# Telecentricity error from a displaced stop: a three-ray model

## Model and conventions

- Two thin lenses in air, focal lengths $f_1,f_2>0$, separation $f_1+f_2$. The object lies in the front focal plane of lens 1, the nominal image in the back focal plane of lens 2.
- Paraxial rays in one meridional plane: height $y$, slope $u=dy/dx$, with $x$ along the direction of the light. Slopes stand for angles in radians.
- An iris of radius $a$ is centred on the axis at a distance $d$ behind the common focal plane, $-f_1<d<f_2$. So $d>0$ means displaced towards lens 2.
- Each object point sends three rays of equal weight, through the stop heights $s=-a,0,+a$. The ray $s=0$ is the chief ray. The lenses pass all three.
- The receiving plane lies a distance $z$ behind the nominal image plane. The object stays fixed.

Assumed values of the model relay:

| Quantity | Value |
|---|---|
| $f_1$ | 500 mm |
| $f_2$ | 50 mm |
| iris radius $a$ | 5 mm |
| stop displacement $d$ | 2 mm |
| image height $h$ | 5 mm |
| defocus $z$ | 0.05 mm |

The reduction is 10:1.

## Closed solution

**Step 1: focal plane to focal plane.** For a thin lens of focal length $f$,

$$
F(f)=\begin{pmatrix}1&f\\0&1\end{pmatrix}\begin{pmatrix}1&0\\-1/f&1\end{pmatrix}\begin{pmatrix}1&f\\0&1\end{pmatrix}=\begin{pmatrix}0&f\\-1/f&0\end{pmatrix}
$$

acts on the column $(y,u)$. The whole relay gives

$$
F(f_2)F(f_1)=\begin{pmatrix}-f_2/f_1&0\\0&-f_1/f_2\end{pmatrix}.
$$

An object point at $y_0$ is therefore imaged at $h=-f_2y_0/f_1$, whatever the slope $u_0$ of the ray. Moving the stop leaves this nominal image height unchanged.

**Step 2: the stop selects the rays.** In the common focal plane a ray has height $f_1u_0$ and slope $-y_0/f_1$. At the stop its height is

$$
s=f_1u_0-\frac{d\,y_0}{f_1}
\quad\Rightarrow\quad
u_0=\frac{s}{f_1}+\frac{d\,y_0}{f_1^2}.
$$

**Step 3: slope at the image.** With $u'=-(f_1/f_2)u_0$ and $y_0=-f_1h/f_2$,

$$
u'=-\frac{s}{f_2}+\frac{h\,d}{f_2^2}.
$$

The chief ray, $s=0$, has the slope

$$
\boxed{u'_c=\frac{h\,d}{f_2^2}}
$$

For $d>0$ it runs away from the axis, for $d<0$ towards it. For $d=0$ it is parallel to the axis at every $h$.

**Step 4: defocus.** In the receiving plane

$$
y(z)=h+zu'=h\left(1+\frac{d\,z}{f_2^2}\right)-\frac{z\,s}{f_2}.
$$

The last term averages to zero over $s=-a,0,a$. It spreads the point to a half-width $a|z|/f_2$ and leaves the mean on the chief ray. With the magnification $m$ defined by this mean height divided by $y_0$,

$$
\boxed{\frac{m(z)-m(0)}{m(0)}=\frac{d\,z}{f_2^2}}
$$

The fraction does not contain $h$, so the change is a pure scaling of the image. It changes sign with $d$ and with $z$.

Receiving planes equally far behind and before the nominal image plane show opposite changes of magnification for the same stop displacement, while in the nominal plane itself there is none. The fractional change is plotted against $d$ for $z=\pm$0.05 mm and $z=0$, with $f_2=$ 50 mm held fixed. All three lines meet at $d=0$, where defocus leaves the magnification unchanged.

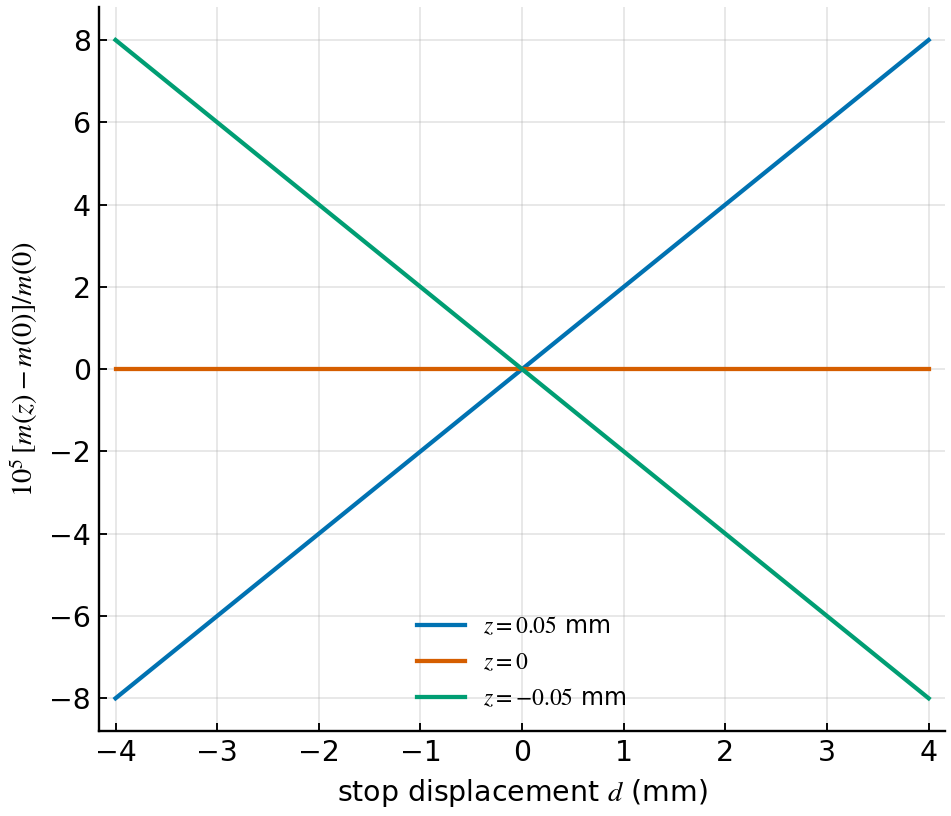

## Numbers

The object height is $y_0=$ −50 mm. The three rays, traced lens by lens:

| $s$ (mm) | $u'$ (mrad) | $y(0)$ (mm) | $y(z)$ (mm) |
|---|---|---|---|
| -5.0 | 104.0 | 5.0000 | 5.0052 |
| 0 | 4.0 | 5.0000 | 5.0002 |
| 5.0 | -96.0 | 5.0000 | 4.9952 |

All three meet in the nominal image plane. In the receiving plane their mean has moved outwards by 200 nm, and the half-width of the spread is 5000 nm.

## Comparison with the general statement

Let the rear group now be any centred paraxial system in air with nonzero power. Its matrix between entry and exit planes is

$$
M=\begin{pmatrix}A&B\\C&D\end{pmatrix},\qquad AD-BC=1,\qquad C=-\frac1{f_2}.
$$

Its front focal plane lies $Df_2$ before the entry plane, its back focal plane $Af_2$ behind the exit plane. Adding these two distances gives

$$
\begin{pmatrix}1&Af_2\\0&1\end{pmatrix}M\begin{pmatrix}1&Df_2\\0&1\end{pmatrix}=\begin{pmatrix}0&f_2\\-1/f_2&0\end{pmatrix}=F(f_2).
$$

This is the thin-lens matrix. A chief ray of slope $\theta$ through the stop centre has height $-d\theta$ in the front focal plane. Hence $h=f_2\theta$ and $u'_c=d\theta/f_2=hd/f_2^2$, as in the model. The front group enters through $\theta$ alone, and $\theta$ is fixed by $h$.

| Quantity | Three-ray trace | General formula |
|---|---|---|
| chief-ray slope (mrad) | 4 | 4 |
| fractional change of $m$ | 4.00 × 10⁻⁵ | 4.00 × 10⁻⁵ |

**Exit pupil.** Setting $y(z)=0$ for the chief ray gives $z=-f_2^2/d$, independent of $h$. The lines of all chief rays thus cross the axis at one point, the centre of the exit pupil. Here it lies 1250 mm before the nominal image plane. As $d\to0$ it recedes to infinity, which is image-side telecentricity.